\section*{Closing time of an overdamped plate in oil}

\textbf{Lecturer.} The model is a polysilicon plate of length $L$ and width $W$ above a fixed electrode, with silicone oil in the rest gap $g$. Let $x$ be the displacement towards the electrode and $h=g-x$ the gap. The premises are these: both faces are parallel equipotentials, fringing fields are dropped, the spring is linear with stiffness $k$, and the inertia of plate and oil is dropped. The oil is insulating, Newtonian and incompressible, with viscosity $\mu$ and permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.

\textbf{Student.} Where does the damping come from?

\textbf{Lecturer.} From the oil squeezed out across the width. For a thin film with viscous flow, no slip at the walls and no flow along $L$, the Reynolds equation for the excess pressure $p(y)$ is
\begin{equation}
\frac{d^2p}{dy^2}=-\frac{12\mu\dot x}{h^3},\qquad p(\pm W/2)=0 .
\end{equation}
Its solution is $p=(6\mu\dot x/h^3)(W^2/4-y^2)$. Integration over the plate gives an opposing force $b(h)\,\dot x$ with
\begin{equation}
b(h)=\frac{\mu LW^3}{h^3},\qquad b_0=b(g)=\frac{\mu LW^3}{g^3}. \label{film}
\end{equation}
The balance of forces, with $A=LW$, is
\begin{equation}
b\,\dot x=\frac{\varepsilon AV^2}{2(g-x)^2}-kx . \label{motion}
\end{equation}

\textbf{Student.} And the pull-in voltage follows from the equilibria?

\textbf{Lecturer.} Yes. With $u=x/g$, equilibrium requires $u(1-u)^2=\varepsilon AV^2/(2kg^3)$. For $0\le u\le1$ the left side has its maximum, $4/27$, at $u=1/3$. Equilibria in the gap therefore end at
\begin{equation}
V_{\mathrm{PI}}^2=\frac{8kg^3}{27\,\varepsilon A}. \label{vpi}
\end{equation}
At $t=0$ the voltage steps from zero to $V=V_{\mathrm{PI}}(1+\delta)$ with $\delta>0$. Equation \eqref{motion} becomes
\begin{equation}
\frac{b}{k}\,\dot u=f(u),\qquad f(u)=\frac{4(1+\delta)^2}{27(1-u)^2}-u . \label{scaled}
\end{equation}
The closing time is counted from $x=0$ until the gap has shrunk to $g/10$, that is, until $u=9/10$.

\subsection*{Wrong attempt: damping taken at the rest gap}

\textbf{Lecturer.} The attempt that now goes on the board ends in a wrong closing time. Write it out in full, so that the faulty line can be found.

\textbf{Student.} I set $s=u-1/3$ and expand $f$ for small $s$ and $\delta$. The constant term is $2\delta/3$, the linear term in $s$ vanishes at $\delta=0$, and half the second derivative is $9/4$. For constant $b$ the leading time is
\begin{equation}
t=\frac{b}{k}\int_{-\infty}^{\infty}\frac{ds}{2\delta/3+9s^2/4}
=\frac{2\pi b}{k\sqrt{6\delta}} . \label{constant}
\end{equation}
Then I insert the coefficient of the plate as built:
\begin{equation}
b=b_0=\frac{\mu LW^3}{g^3}
\quad\Longrightarrow\quad
t_{\mathrm{wrong}}=\frac{2\pi b_0}{k\sqrt{6\delta}}\qquad\text{(wrong)}. \label{wrong}
\end{equation}

\textbf{Lecturer.} Now the numbers. The geometry is $L=$ 400 $\mu$m, $W=$ 40 $\mu$m and $g=$ 2 $\mu$m. The model parameters are an assumed viscosity of 0.01 Pa\,s, an assumed stiffness of 5 N/m and an assumed relative permittivity of 2.5. The overdrive is $\delta=$ 0.01.

\textbf{Student.} Equation \eqref{vpi} gives $V_{\mathrm{PI}}=$ 5.78 V. The time scale is $b_0/k=$ 6.40 ms, so my wrong closing time is 164 ms.

\subsection*{The symptom: a part that outlasts the whole}

\textbf{Student.} What gives it away? The integral is right, and $b_0$ follows from your own film formula.

\textbf{Lecturer.} Look at one stretch of the journey, from $u=1/4$ to $u=5/12$. The plate has to cross it on the way to $u=9/10$. At the entry the gap is $3g/4$, so the damping there is already $(4/3)^3b_0=(64/27)\,b_0$. The gap shrinks as the plate moves on, so this is the smallest damping in the stretch. Hence
\begin{equation}
t_{\mathrm{stretch}}\ \ge\ \frac{64}{27}\,\frac{b_0}{k}\int_{1/4}^{5/12}\frac{du}{f(u)} . \label{stretch}
\end{equation}
The right side, integrated numerically with the full $f$, is 245 ms. That is longer than the 164 ms claimed for the whole closure.

\textbf{Student.} You assume that the plate never turns back.

\textbf{Lecturer.} That can be proved. Collecting terms in \eqref{scaled} gives the identity
\begin{equation}
f(u)=\frac{s^2(1-s)+\eta}{(1-u)^2},\qquad \eta=\frac{4(2\delta+\delta^2)}{27}. \label{factor}
\end{equation}
For $0\le u<1$ we have $s<2/3$, so both terms in the numerator are non-negative and $\eta$ is positive. The velocity is positive throughout.

\textbf{Student.} Then perhaps the expansion is to blame. I kept the leading term in $\delta$, and you integrated the full $f$.

\textbf{Lecturer.} Test that separately. Keep the damping at $b_0$ and integrate $1/f$ in full from $u=0$ to $u=9/10$. The result is 148 ms, which is shorter than your leading term. Removing the expansion moves your answer further from the bound, so the missing time has to come from the damping.

\subsection*{The faulty line}

\textbf{Student.} So the faulty line is \eqref{wrong}, where I put $b=b_0$?

\textbf{Lecturer.} Yes. Equation \eqref{constant} holds for constant $b$. In the film, $b$ depends on the gap, and the integral collects its time near $s=0$. There $x=g/3$ and the gap is $2g/3$, so the coefficient that belongs in the formula is
\begin{equation}
b(2g/3)=\left(\frac32\right)^3b_0=\frac{27}{8}\,b_0 . \label{neck}
\end{equation}

\textbf{Student.} Why one gap, and not an average over the stroke? The damping varies all the way down.

\textbf{Lecturer.} An average does appear, but its weight is the time spent at each position for constant damping, which is proportional to $1/f$. The derivation shows that this weight gathers at $u=1/3$ as $\delta\to0$.

\subsection*{The mended derivation}

\textbf{Lecturer.} Put $b=b_0/(1-u)^3$ into \eqref{scaled}, use \eqref{factor} and separate variables:
\begin{equation}
t=\frac{b_0}{k}\int_0^{9/10}\frac{du}{(1-u)\left[s^2(1-s)+\eta\right]} . \label{full}
\end{equation}
No expansion has been made so far. Now stretch the coordinate by $s=\sqrt{\delta}\,z$:
\begin{equation}
\sqrt{\delta}\,\frac{k\,t}{b_0}=\int_{-1/(3\sqrt\delta)}^{17/(30\sqrt\delta)}
\frac{dz}{\left(\frac23-\sqrt\delta\,z\right)\left[z^2(1-\sqrt\delta\,z)+\eta/\delta\right]} . \label{stretched}
\end{equation}

\textbf{Student.} May you let $\delta\to0$ under the integral? The limits run off to infinity.

\textbf{Lecturer.} A bound that does not depend on $\delta$ settles it. On the path, $1-u\ge1/10$, $1-s\ge13/30>1/3$ and $\eta/\delta>8/27$. The integrand is therefore at most $10/(z^2/3+8/27)$, which is integrable over the whole line. By dominated convergence the limit may be taken inside, where $\eta/\delta\to8/27$:
\begin{equation}
\lim_{\delta\to0}\sqrt\delta\,\frac{k\,t}{b_0}
=\frac32\int_{-\infty}^{\infty}\frac{dz}{z^2+8/27}
=\frac{27\pi}{4\sqrt6} . \label{limit}
\end{equation}
To leading order in small $\delta$ the closing time is
\begin{equation}
t\simeq\frac{27}{8}\,\frac{2\pi b_0}{k\sqrt{6\delta}}
=\frac{2\pi\,b(2g/3)}{k\sqrt{6\delta}} . \label{right}
\end{equation}

\textbf{Student.} I still object. At the final gap $g/10$ the damping is $10^3b_0$. Why does the end of the stroke not win?

\textbf{Lecturer.} Because its contribution stays bounded while the bottleneck diverges. Between $u=1/2$ and $u=9/10$ the integrand of \eqref{full} is smaller than its value at $\eta=0$, and that value is finite there. In this model the stretch takes less than 128 ms for every $\delta>0$, whereas \eqref{right} grows as $1/\sqrt\delta$.

\textbf{Student.} Then let the plate go all the way to contact.

\textbf{Lecturer.} Then the time is infinite. As $u\to1$ the bracket in \eqref{full} tends to $4(1+\delta)^2/27$, and the integrand approaches
\begin{equation}
\frac{27}{4(1+\delta)^2}\,\frac{1}{1-u} ,
\end{equation}
whose integral diverges logarithmically. A fixed, non-zero final gap is thus a premise of \eqref{right}.

\textbf{Student.} And if the plate is released from $x=g/6$ instead of from rest at $x=0$?

\textbf{Lecturer.} The time saved is the part of \eqref{full} from $u=0$ to $u=1/6$. Setting $\eta=0$ bounds it by 17.5 ms, whatever the overdrive. The same argument holds for any fixed starting point below $g/3$, so the leading term does not change. A start exactly at $g/3$ keeps half of the even integrand in \eqref{limit}, and the leading time is halved. From a fixed point between $g/3$ and the final gap, the plate misses the bottleneck and the time stays bounded as $\delta\to0$.

\subsection*{The size of the error}

\textbf{Student.} So for the oil-filled gap I multiply by $27/8$?

\textbf{Lecturer.} Yes, for the leading term. With the same inputs, \eqref{right} gives 554 ms in place of 164 ms. The wrong value is $8/27$ of the mended one, so it falls short by 70.4\,\%.

\textbf{Student.} Does the mended value pass the test that mine failed?

\textbf{Lecturer.} It exceeds the lower bound of 245 ms from \eqref{stretch}. A stricter test is the full integral \eqref{full}, which gives 587 ms at this overdrive. The leading term is 5.57\,\% below that, and the wrong value is 72.0\,\% below it.

\textbf{Student.} The remaining difference could still hide a wrong factor.

\textbf{Lecturer.} Then lower the overdrive. A wrong factor would leave the ratio of the full integral to the leading term away from 1. Numerical integration gives:

\begin{center}
\begin{tabular}{lll}
$\delta$ & full integral / \eqref{right} & full integral / \eqref{wrong}\\
\hline
0.01 & 1.0589 & 3.5739\\
0.0001 & 1.0079 & 3.4016\\
0.000001 & 1.0008 & 3.3777
\end{tabular}
\end{center}

\textbf{Student.} The middle column closes in on 1, and mine closes in on $27/8$.

\textbf{Lecturer.} That is the content of \eqref{limit}. The factor $27/8$ contains neither the viscosity, nor the stiffness, nor the plate size. It follows from $b\propto h^{-3}$ and the bottleneck gap $2g/3$. The times in milliseconds belong to the model with its assumed parameters.

The step from the full integral \eqref{full} to its leading term \eqref{right} is drawn here as closing time against overdrive, together with the wrong result \eqref{wrong}, for $L=$ 400 $\mu$m, $W=$ 40 $\mu$m, $g=$ 2 $\mu$m, $\mu=$ 0.01 Pa\,s and $k=$ 5 N/m. Towards small $\delta$ the full integral runs onto the mended line, while the wrong line stays below that line by the same factor $27/8$ throughout. At the right edge the full integral drops below the mended line, because the leading term holds only for small overdrive.

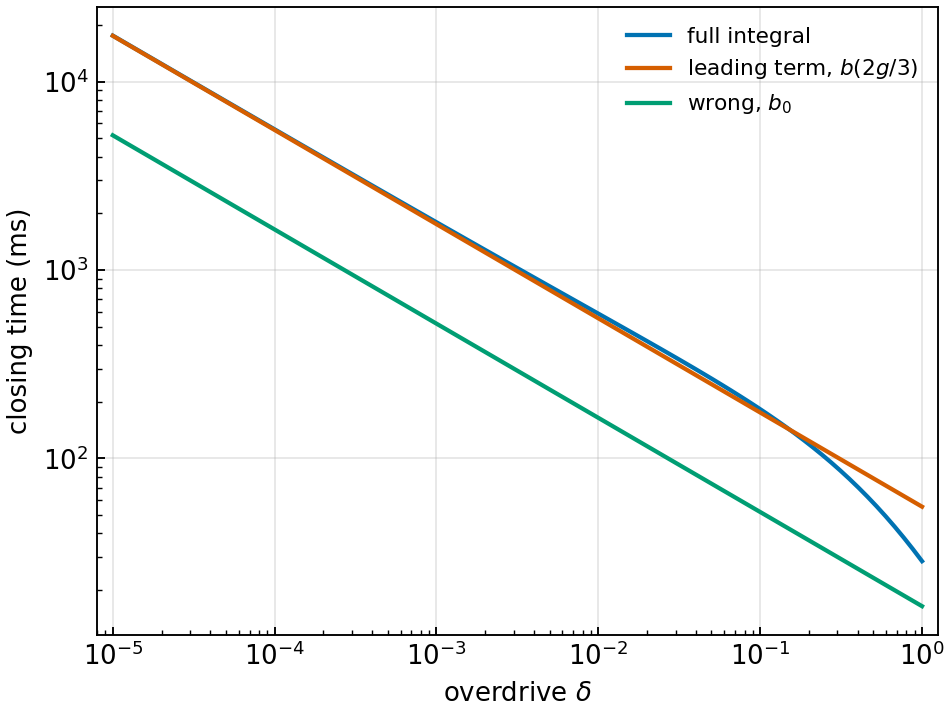

